Student: I want to know whether pressure can make a rocksalt crystal go soft in shear. Squeezing brings the ions closer, so shouldn't every stiffness go up?

Lecturer: We'll settle it from premises. There are four.
(a) The lattice is static: no thermal and no zero-point energy.
(b) The ions are rigid, with charges +ze and −ze, and all forces are central pair forces.
(c) Besides the Coulomb energy there is a repulsion φ(r) between nearest neighbours alone, r being their distance.
(d) The load is a hydrostatic pressure P, held fixed during any further small strain.
I write k = z²e²/(4πε₀), and V = 2r³ for the volume per ion pair.

Student: What does "stiffness" mean when the crystal is already under load?

Lecturer: At fixed P and zero temperature the quantity to be minimised is the enthalpy H = U + PV. Deform the loaded crystal by a symmetric matrix F = 1 + e, and define the coefficients B by

ΔH/V = ½ Σ B_ij e_i e_j,  (1)

in Voigt notation, with e₆ = 2e_xy = γ. There is no linear term, because the loaded crystal is in equilibrium. Cubic symmetry makes B₆₆ = B₄₄, so I can shear in the xy plane. If B₄₄ < 0, a small shear lowers H and the cubic structure is not a minimum. So B₄₄ > 0 is a necessary condition for stability.

Student: I would have differentiated U with respect to strain. Is that something else?

Lecturer: Yes, and the difference is the heart of the matter. U cannot change under a rotation, so it depends on F through the Lagrangian strain η = ½(FᵀF − 1). Expand about the loaded state:

ΔU/V = −P(η₁ + η₂ + η₃) + ½ Σ C_ij η_i η_j + third order,  (2)

with η₆ = 2η_xy. The linear term follows from dU = −P dV, since ΔV/V = η₁ + η₂ + η₃ to first order. Now take the shear

F = [[1, γ/2, 0], [γ/2, 1, 0], [0, 0, 1]].

Multiplying out gives η₁ = η₂ = γ²/8 and η₆ = γ, while det F = 1 − γ²/4. To order γ²,

ΔU/V = −Pγ²/4 + ½C₄₄γ²,
PΔV/V = −Pγ²/4.

The sum is ½(C₄₄ − P)γ², so

B₄₄ = C₄₄ − P.  (3)

Student: Your shear changes the volume at second order. If I slide planes instead, x → x + γy, the volume is constant. Wouldn't the −P be different?

Lecturer: Try it. Then η₆ = γ, η₂ = γ²/2, η₁ = 0 and det F = 1. Equation (2) gives −Pγ²/2 + ½C₄₄γ², and there is no PΔV. The sum is again ½(C₄₄ − P)γ². The pressure term has moved from one place to another, but its total is the same.

Student: Fine. And B₁₂?

Lecturer: Stretch by 1 + a along x and 1 + b along y. Then η₁ = a + a²/2 and η₂ = b + b²/2, so the linear part of (2) has no product ab. The quadratic part gives C₁₂ab, and the volume (1 + a)(1 + b) gives Pab. Hence

B₁₂ = C₁₂ + P.  (4)

Student: So far there are no central forces in it.

Lecturer: They come now. In rocksalt every ion is a centre of inversion, and a homogeneous strain preserves that. A relative displacement w of the two sublattices is turned into −w by the inversion, so the energy has no term linear in w. The point w = 0 therefore stays stationary, and we keep the ions there. Each separation (X, Y, Z) then follows the strain, and its squared length becomes

s = X² + Y² + Z² + 2(η₁X² + η₂Y² + η₆XY) + terms in the other strains.

Write each pair energy as a function ψ(s). Since s is linear in η,

∂²ψ/∂η₁∂η₂ = 4ψ″(s)X²Y²,
∂²ψ/∂η₆² = 4ψ″(s)X²Y².  (5)

They agree pair by pair, so C₁₂ = C₄₄. This is the Cauchy relation, and it holds for the C coefficients at any pressure. Subtracting (3) from (4),

B₁₂ − B₄₄ = 2P.  (6)

Student: So if someone finds B₁₂ ≠ B₄₄ under pressure, that doesn't disprove central forces?

Lecturer: Not if the difference is 2P. Within these premises a different value would contradict them.

Student: Now I need C₄₄ itself.

Lecturer: Sum (5) over all pairs. For nearest neighbours, which lie on the cube axes, XY = 0. Hence φ contributes nothing to C₄₄, whatever its form. The Coulomb part remains. Put the other ions at r(n₁, n₂, n₃) from a given one, with n² = n₁² + n₂² + n₃² and N = n₁ + n₂ + n₃. The Coulomb energy per ion pair is k Σ′(−1)^N/(rn), where the prime omits the origin: each of the two ions contributes half of this sum. With ψ = (−1)^N k s^(−1/2) we have 4ψ″ = 3(−1)^N k s^(−5/2). Dividing by V = 2r³,

C₄₄ = σk/r⁴, σ = (3/2) Σ′ (−1)^N n₁²n₂²/n⁵.  (7)

Student: I object. Those terms fall off only as 1/n, while the number of ions at distance n grows as n². That sum doesn't converge absolutely.

Lecturer: Correct, so its meaning has to be fixed. My convention for every Coulomb sum is to multiply each term by exp(−δs), with s the squared distance, add up, and then let δ → 0. To carry this out, use

1/n = (2/√π) ∫₀^∞ exp(−u²n²) du,
1/n⁵ = (8/(3√π)) ∫₀^∞ u⁴ exp(−u²n²) du.

The exponential of a sum of squares factorises. Define two single sums over all integers m:

A(u) = Σ (−1)^m exp(−u²m²),
D(u) = Σ (−1)^m m² exp(−u²m²).

The origin drops out of (7) by itself, because of the factor n₁²n₂². Therefore

σ = (4/√π) ∫₀^∞ u⁴ D(u)² A(u) du.  (8)

Student: And near u = 0, where the exponentials stop helping?

Lecturer: Poisson summation gives

A(u) = (√π/u) Σ exp(−π²(m + ½)²/u²).

So A vanishes faster than any power of u as u → 0, and so do its derivatives, which supply D. In a strained lattice the alternating signs likewise keep zero wave vector out of the Poisson sum, so the strain derivatives may be taken under the integral. The Poisson form also shows that A > 0. The integrand in (8) is then nowhere negative, and σ is positive. Evaluation gives σ = 0.3477.

Student: So

B₄₄ = σk/r⁴ − P.  (9)

But I'm not satisfied. When I shear the crystal, the nearest-neighbour bonds along x and y do get longer. How can the repulsion be absent?

Lecturer: It is absent from C₄₄, not from the energy balance. Let's count it directly. First we need the pressure. The energy per ion pair is

U(r) = −Mk/r + 6φ(r), M = −Σ′(−1)^N/n = (2/√π) ∫₀^∞ (1 − A(u)³) du.

The Madelung constant M comes out as 1.7476. From dV = 6r² dr,

P = −dU/dV = −φ′(r)/r² − Mk/(6r⁴).  (10)

Now apply the symmetric shear. Per ion pair, four bonds lie along x or y. Each gets the length r√(1 + γ²/4), or r(1 + γ²/8) to second order. Their energy changes by 4φ′rγ²/8 = φ′rγ²/2. Per volume 2r³ that is φ′γ²/(4r²), and by (10) this equals

−Pγ²/4 − Mkγ²/(24r⁴).

Student: The second piece isn't in (9).

Lecturer: It is cancelled by the Coulomb energy. Under the shear, s gains 2γXY + γ²(X² + Y²)/4. The second part multiplies ψ′(s). For an inverse-distance energy sψ′ = −ψ/2, so the sum of sψ′ over the lattice is Mk/(2r). By cubic symmetry X² + Y² takes two thirds of it, which is Mk/(3r). Times γ²/4 and divided by 2r³, this is +Mkγ²/(24r⁴). The first part, 2γXY, gives ½σkγ²/r⁴ as before. Adding everything, with PΔV/V = −Pγ²/4,

ΔH/V = ½(σk/r⁴ − P)γ².

Student: So the repulsion acts through the pressure it has to support.

Lecturer: Yes, and through r, which the pressure sets.

Student: Then my first objection comes back. As P grows, r shrinks and σk/r⁴ grows. Which term wins?

Lecturer: Let K = −V dP/dV be the bulk modulus. Since V is proportional to r³, dr/dP = −(1/3)r/K. Differentiating (9),

dB₄₄/dP = (4/3)C₄₄/K − 1.  (11)

The shear modulus falls with pressure where K > 4C₄₄/3. That depends on the repulsion, so φ has to be specified. Take the Born–Mayer form φ = b exp(−r/ρ), with b > 0, and let r₀ be the distance at P = 0. Setting P = 0 in (10) fixes b through

(b/ρ) exp(−r₀/ρ) = Mk/(6r₀²).

With x = r/r₀ and q = r₀/ρ, (10) becomes

P = (Mk/(6r⁴)) (f(x) − 1), f(x) = x² exp(q(1 − x)).  (12)

Differentiating (12) at x = 1, where f = 1 and f′ = 2 − q, gives

K₀ = Mk(q − 2)/(18r₀⁴).

Then (11) at zero pressure reads

dB₄₄/dP = 24σ/(M(q − 2)) − 1.  (13)

For q > 2 this is negative if q > 2 + 24σ/M = 6.78.

Student: Falling at the start doesn't mean reaching zero.

Lecturer: Agreed, so insert (12) into (9):

B₄₄ = (k/r⁴) [σ − (M/6)(f(x) − 1)].

It vanishes where

f(x*) = 1 + 6σ/M = 2.19.  (14)

Now follow f on compression. Its logarithmic derivative is 2/x − q, which is negative for x > 2/q. Take q > 2. Then f rises from 1 as x decreases from 1, up to its peak (4/q²) exp(q − 2) at x = 2/q. If the peak exceeds the right side of (14), there is one root x* between 2/q and 1. On that stretch P rises steadily with compression too, because both factors in (12) do. So B₄₄ is positive below a finite pressure P* and changes sign there:

P* = σk/(x*r₀)⁴.  (15)

Student: Does this say anything about RbI below 1 GPa?

Lecturer: It says what a rigid-ion model of it does. Give the Rb and I ions the assumed charges +e and −e, so z = 1. Take an assumed zero-pressure distance r₀ = 0.37 nm and an assumed repulsion range ρ = 0.035 nm. Then q = 10.6. That is above the bound for initial softening, and (13) gives dB₄₄/dP = −0.443. At P = 0, B₄₄ = C₄₄ = 4.28 GPa.

Student: And under load, say at 0.8 GPa?

Lecturer: Solve (12) for x. The result is x = 0.9783, so r = 0.3620 nm. Then:

C₄₄ = σk/r⁴ = 4.67 GPa
B₄₄ = C₄₄ − P = 3.87 GPa
B₁₂ = C₄₄ + P = 5.47 GPa

Student: So C₄₄ did go up, as I expected, and B₄₄ still went down. Where does it reach zero?

Lecturer: The peak of f exceeds the right side of (14), so the root exists. It is x* = 0.9073, and (15) gives P* = 6.32 GPa. Since P* lies above 1 GPa and B₄₄ is positive at every pressure below P*, this model crystal softens between zero pressure and 0.8 GPa but meets no B₄₄ instability below 1 GPa.

Which wins as the load grows, the rise of σk/r⁴ or the term −P? The plot shows C₄₄ and B₄₄ of this model crystal against pressure, with z = 1, r₀ = 0.37 nm and ρ = 0.035 nm held fixed. C₄₄ rises all the way, but by less than P does, so B₄₄ falls from the start and crosses zero at P*, far beyond 1 GPa.

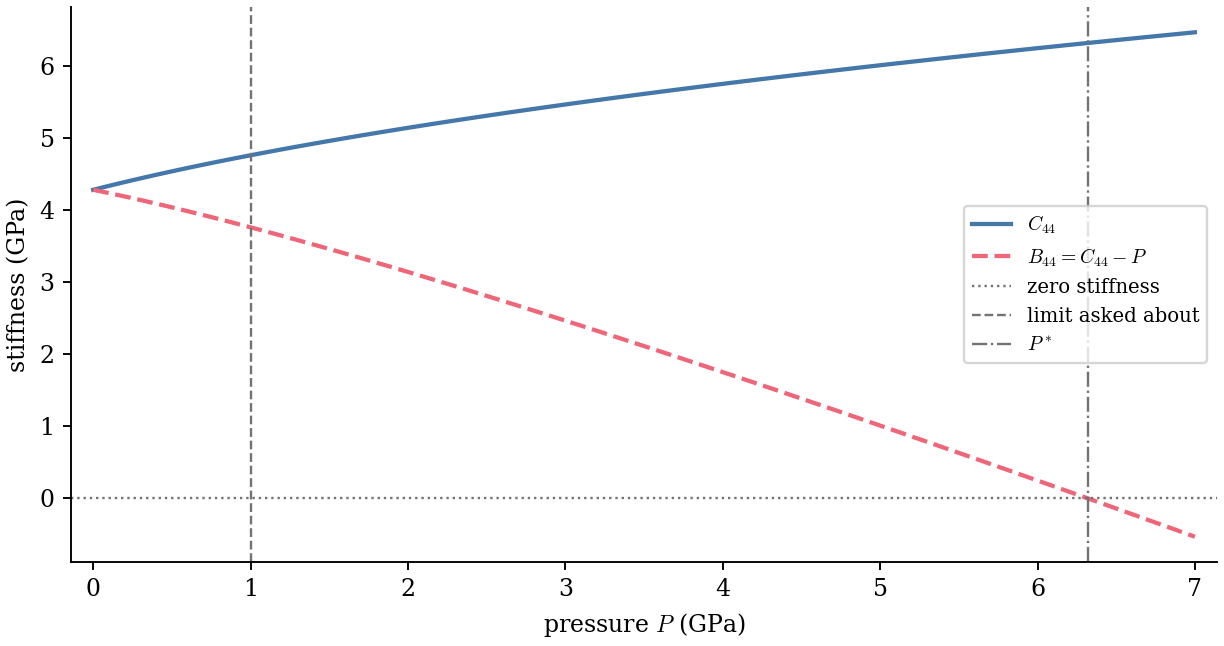

